Tracer dispersion caused by stagnant wafer gaps

STATEMENT

A pulse of non-reacting, dilute tracer travels along a coaxial stack of wafers in a tube. Gas flows along the annulus between the wafer edges and the tube wall, and the gas between neighbouring wafers is stagnant. Let

R = wafer radius,
u = axial gas speed in the annulus,
D = diffusion coefficient of the tracer in the carrier gas,
b = gap volume divided by annulus volume.

At long times the centre of the pulse moves with the speed

V = u/(1 + b),

and its axial variance grows at a constant rate. Half this rate is the dispersion coefficient

K = D/(1 + b) + b u² R² / [8 D (1 + b)³].

The first term is axial diffusion in the annulus, shared out over the whole gas volume. The second comes from the delay with which the gaps follow the annulus.

Premises

(a) Temperature, pressure, u and D are uniform and constant. The tracer neither reacts nor adsorbs.
(b) The annulus concentration c(z,t) is uniform over the annulus cross-section. This sets aside velocity shear as well as any transverse diffusion resistance in the annulus.
(c) Tracer moves in a gap by radial diffusion, and the gap concentration at r = R equals c at the same z. Wafers are impermeable, so no tracer passes axially from gap to gap.
(d) The concentration changes little over one wafer pitch, so the gaps are treated as continuously distributed along z.
(e) The stack is unbounded. At t = 0 a unit amount of tracer per unit annulus area is released in the annulus at z = 0, and the gaps are empty.

Conventions: z points downstream, g(r,z,t) is the gap concentration, and ⟨g⟩ is its average over the wafer area. A hat marks a Laplace transform in time, f̂(s) = ∫ f(t) exp(−st) dt from 0 to ∞. The time τ = R²/(8D) is used throughout.

PROBLEM 1. The balance of the annulus

The tube has inner radius Rₜ, the wafers have thickness h, and the pitch is ℓ. Express b by these lengths and find the equation that couples c to ⟨g⟩.

Solution. The results are

b = R² (ℓ − h) / [(Rₜ² − R²) ℓ],

∂c/∂t + u ∂c/∂z = D ∂²c/∂z² − b ∂⟨g⟩/∂t.

One pitch contains the annulus volume π(Rₜ² − R²)ℓ and the gap volume πR²(ℓ − h). Their quotient is b.

The tracer in one gap is πR²(ℓ − h)⟨g⟩. It changes through the open rim alone, because the wafers are impermeable and there is no reaction. The annulus therefore loses tracer to the gap at the rate πR²(ℓ − h) ∂⟨g⟩/∂t. Divided by the annulus volume of one pitch, this loss is b ∂⟨g⟩/∂t. Adding convection and axial diffusion gives the stated equation.

Define the total content per unit annulus volume as m = c + b⟨g⟩. The balance then reads

∂m/∂t = −u ∂c/∂z + D ∂²c/∂z².

All tracer is counted in m, while the transport terms contain c, the part in the annulus.

PROBLEM 2. The response of a gap

A gap is empty at t = 0, and its rim concentration is c(t). Find the ratio H(s) of the transforms of ⟨g⟩ and c, and expand it for small s.

Solution. With x = R√(s/D),

H(s) = 2 I₁(x) / [x I₀(x)] = 1 − τs + O(s²),

where I₀ and I₁ are modified Bessel functions.

Radial diffusion obeys ∂g/∂t = (D/r) ∂(r ∂g/∂r)/∂r. Since g vanishes at t = 0, the transform satisfies

s ĝ = (D/r) d(r dĝ/dr)/dr.

The solution that is finite at r = 0 and equals ĉ at r = R is

ĝ = ĉ I₀(r√(s/D)) / I₀(x).

The area average is (2/R²) ∫ ĝ r dr from 0 to R. The identity d[y I₁(y)]/dy = y I₀(y) evaluates the integral and gives H.

For small x, the numerator and denominator follow from

2I₁(x)/x = 1 + x²/8 + O(x⁴),
I₀(x) = 1 + x²/4 + O(x⁴).

Their quotient is 1 − x²/8 + O(x⁴). Because x² = sR²/D, the linear term is −sR²/(8D) = −τs.

In time, this expansion means that a slowly varying rim concentration produces ⟨g⟩ = c − τ ∂c/∂t to first order in the rate of change. The gap average lags behind the rim by τ.

PROBLEM 3. The decay of transients

Let G(s) = 1 + bH(s), with b > 0. Show that 1/G has no singularity for Re s > −j₁²D/R², where j₁ = 2.405 is the first positive zero of the Bessel function J₀. Deduce what this means for the inverse transform of 1/(sᵖGᑫ), with integers p ≥ 2 and q ≥ 1.

Solution. The inverse transform is the residue of exp(st)/(sᵖGᑫ) at s = 0, plus a remainder that decays at least as fast as exp(−γt) for every γ between 0 and j₁²D/R².

The product formula J₀(y) = Π(1 − y²/jₙ²), taken over the positive zeros jₙ, has the logarithmic derivative

−J₁(y)/J₀(y) = −Σ 2y/(jₙ² − y²).

Set y² = −σ with σ = sR²/D. Since 2I₁(x)/[x I₀(x)] becomes 2J₁(y)/[y J₀(y)] for x = iy,

H = Σ 4/(jₙ² + σ).

Write σ = ξ + iη. The imaginary part of H is −4η Σ 1/|jₙ² + σ|². The sum is positive, so G can vanish for η = 0 alone. For real σ > −j₁², every term of H is positive and G > 1. Each zero of G thus lies on the real axis at σ < −j₁². The poles of H are zeros of 1/G and cause no singularity. This proves the first claim.

The inverse transform is an integral along a vertical line with Re s > 0. Move this line to Re s = −γ. The pole at s = 0 is crossed and contributes its residue. On the new line G has no zero, and it tends to 1 as |Im s| grows, because H behaves as 2/x there. Hence 1/G is bounded on the line. The factor 1/|s|ᵖ with p ≥ 2 makes the remaining integral converge absolutely, and its modulus is at most a constant times exp(−γt). The horizontal connecting pieces vanish for the same reason.

"Long times" therefore means t much larger than R²/(j₁²D).

PROBLEM 4. The speed of the pulse

Find the mean position of all tracer at long times.

Solution. Up to decaying terms,

μ(t) = Vt + z₀, with V = u/(1 + b) and z₀ = u b τ/(1 + b)².

Define the moments Mₙ = ∫ zⁿ m dz and Cₙ = ∫ zⁿ c dz over the whole axis. Multiply the balance for m by 1 and by z, and integrate by parts. The boundary terms vanish for a pulse on an unbounded stack, so

dM₀/dt = 0,
dM₁/dt = u C₀.

The initial values are M₀ = 1 and M₁ = 0. Since M₀ stays at 1, the mean position μ equals M₁.

The gap response holds at each z, so the transforms of the moments obey M̂ₙ = G Ĉₙ. From M̂₀ = 1/s follows Ĉ₀ = 1/(sG), and the second moment equation gives

M̂₁ = u/(s²G).

Problem 2 supplies G = 1 + b − bτs + O(s²), hence

1/G = [1/(1 + b)] [1 + bτs/(1 + b) + O(s²)].

The residue of exp(st) u/(s²G) at s = 0 is the coefficient of s in u exp(st)/G. That coefficient is ut/(1 + b) + ubτ/(1 + b)², which is the stated result. The O(s²) terms do not enter.

The speed has a direct meaning. At long times the fraction C₀ = 1/(1 + b) of the tracer is in the annulus, and this fraction is carried at speed u. The offset z₀ is positive because the tracer starts in the moving gas and needs time to fill the gaps.

PROBLEM 5. The dispersion coefficient

Find half the growth rate of the axial variance at long times.

Solution. The result is

K = D/(1 + b) + b τ u²/(1 + b)³,

and inserting τ = R²/(8D) gives the form in the opening statement.

Multiplying the balance for m by z² and integrating by parts gives

dM₂/dt = 2u C₁ + 2D C₀.

Problem 4 supplies Ĉ₀ = 1/(sG) and Ĉ₁ = M̂₁/G = u/(s²G²). With M₂ = 0 at t = 0,

M̂₂ = 2u²/(s³G²) + 2D/(s²G).

For the first term, use

1/G² = [1/(1 + b)²] [1 + 2bτs/(1 + b) + O(s²)].

Its residue needs the coefficient of s² in 2u² exp(st)/G², which is

u²t²/(1 + b)² + 4u²bτt/(1 + b)³ + constant.

The O(s²) part of 1/G² enters the constant alone. The second term of M̂₂ contributes 2Dt/(1 + b) + constant. The square of the mean position is

μ² = u²t²/(1 + b)² + 2u²bτt/(1 + b)³ + constant.

Subtracting μ² from M₂ removes the quadratic terms and leaves

variance = 2t [D/(1 + b) + bτu²/(1 + b)³] + constant,

up to decaying terms. Half the coefficient of t is K.

PROBLEM 6. The same coefficient from a uniform gradient

Consider an annulus concentration with constant gradient a that moves at speed V, c = c₀ + a(z − Vt). Find the gap profile and the tracer flux relative to the moving frame. Show that the flux reproduces K.

Solution. The gap profile is

g = c + aV(R² − r²)/(4D),

and the flux per unit annulus area, seen in a frame moving at V, is

J = −a [D + bV²R²/(8D)] = −K ∂m/∂z.

To check the profile, note that ∂g/∂t = −aV. The radial diffusion term is

(D/r) ∂(r ∂g/∂r)/∂r = −aV,

so both sides agree, and g = c at r = R. The area average of R² − r² is R²/2, hence

⟨g⟩ = c + aVR²/(8D) = c + aVτ.

In the annulus balance, the left side is a(u − V) and the right side is baV. They agree for V = u/(1 + b), the speed found in Problem 4.

In the resting frame, tracer flows through the annulus with flux uc − Da. In the moving frame the total content m is carried backwards at speed V, so

J = uc − Da − V(c + b⟨g⟩).

The terms proportional to c cancel because u = V(1 + b). What remains is −Da − bV²τa, as stated.

The gradient of m is (1 + b)a. Dividing −J by it gives

K = [D + bV²τ]/(1 + b).

Inserting V = u/(1 + b) restores the formula of Problem 5.

The profile shows the origin of the second term. For a > 0 the concentration at a fixed point falls with time, and the gap still holds the higher earlier value. This excess stays behind in the moving frame and forms a flux down the gradient. Slower diffusion makes the excess larger, which puts D in the denominator.

PROBLEM 7. The diffusion coefficient with least dispersion

For fixed u, R and b, with u > 0, find the D that minimises K. At a fixed temperature and carrier composition let D be inversely proportional to pressure P. Find the pressure of least dispersion.

Solution. The minimum lies at

D* = uR √(b/8)/(1 + b), with K* = 2D*/(1 + b).

If the diffusion coefficient is D at pressure P, the corresponding pressure is P* = P D/D*.

The derivative of K with respect to D is

1/(1 + b) − bu²R²/[8D²(1 + b)³].

It vanishes at D = D*. The second derivative, bu²R²/[4D³(1 + b)³], is positive for all D > 0, so this point is the minimum. There the two terms of K are equal, and each is D*/(1 + b).

Since DP is constant, D*P* = DP, which gives P*. Below P* the axial diffusion term is the larger one. Above P* the gap term is the larger one.

Equality of the two terms can also be reached by changing the speed at fixed D. Solving D* = D for u gives

u* = (1 + b) D √(8/b)/R.

PROBLEM 8. A dilute silane pulse in hydrogen at 1 Torr

A short pulse of silane is released into hydrogen that flows past a wafer stack. The conditions are:

temperature: 600 K
pressure: 1 Torr
wafer radius R: 100 mm
tube inner radius Rₜ: 120 mm
wafer pitch ℓ: 6 mm
wafer thickness h: 0.7 mm
annulus gas speed u: 4 m/s
molecular masses: 32.12 amu for silane, 2.016 amu for hydrogen

Premises (a) to (e) define the model, so silane is treated as a non-reacting tracer. Molecules are hard spheres with an assumed centre distance at contact of d = 0.35 nm. Collisions with the wafers are left out of the diffusion coefficient. Find V, K and the pressure of least dispersion.

Solution. The model gives V = 1.33 m/s and K = 529 cm²/s.

Diffusion coefficient. For a dilute gas of hard spheres, the first Chapman–Enskog approximation is

D = [3/(8 n d²)] √[k_B T/(2π mᵣ)],

with number density n = P/(k_B T) and reduced mass mᵣ = m₁m₂/(m₁ + m₂). The inputs give n = 1.61 × 10²² m⁻³ and D = 1230 cm²/s. At fixed temperature D is proportional to 1/P, as Problem 7 requires.

Volume ratio and speed. Problem 1 gives b = 2.01. At long times the fraction b/(1 + b), or 66.8 percent of the silane, is in the gaps. The pulse speed is V = u/(1 + b) = 1.33 m/s.

Time scales. The gap lag is τ = R²/(8D) = 10.2 ms. By Problem 3, transients decay at least as fast as exp(−γt) for every positive γ with 1/γ > R²/(j₁²D) = 14.1 ms. The long-time formulas therefore apply when t is much larger than R²/(j₁²D).

Dispersion. The two terms are

axial diffusion, D/(1 + b): 409 cm²/s
gap exchange, bu²R²/[8D(1 + b)³]: 120 cm²/s

Their sum is K = 529 cm²/s. Gap exchange supplies 22.7 percent of it and is the smaller term under these conditions.

Growth of the pulse. Once transients have decayed, consider a further interval of 100 ms. The centre advances by V × 100 ms = 133 mm, and the variance increases by twice the product of K and this interval, which is 106 cm².

Pressure of least dispersion. With temperature, u and b held fixed, Problem 7 gives D* = 666 cm²/s and P* = 1.85 Torr. The least dispersion coefficient is K* = 443 cm²/s. The given pressure is below P*, in agreement with the order of the two terms.

The dispersion coefficient K and its two terms are plotted against pressure on logarithmic axes, with the temperature held at 600 K, the annulus speed at 4 m/s and the stack geometry unchanged. The falling axial diffusion term and the rising gap exchange term cross at P*, where K has its minimum.

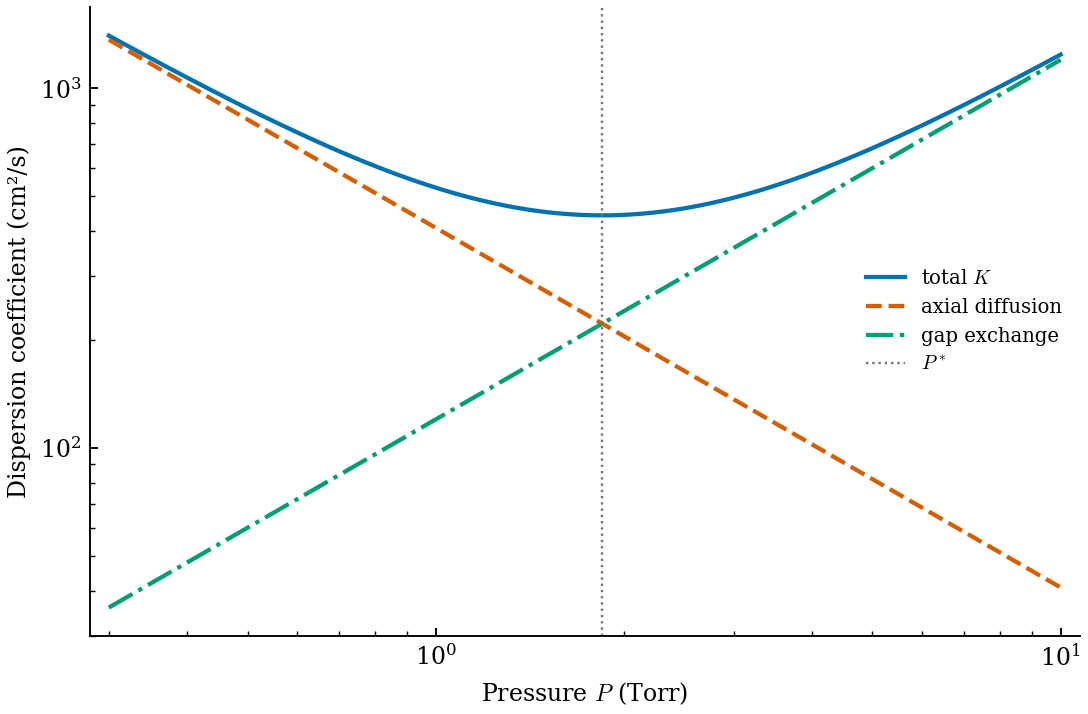

The dependence on pressure follows by scaling the first term with 1/P and the second with P:

P = 0.5 Torr: K = 878 cm²/s
P = 1 Torr: K = 529 cm²/s
P = 4 Torr: K = 582 cm²/s

At the given pressure, the two terms would be equal at the annulus speed u* = 7.39 m/s.

These values rest on the assumed collision distance d and belong to the hard-sphere model. Since D is proportional to 1/d², a larger d lowers the axial diffusion term and raises the gap term. The speed V does not contain D and is unaffected by d.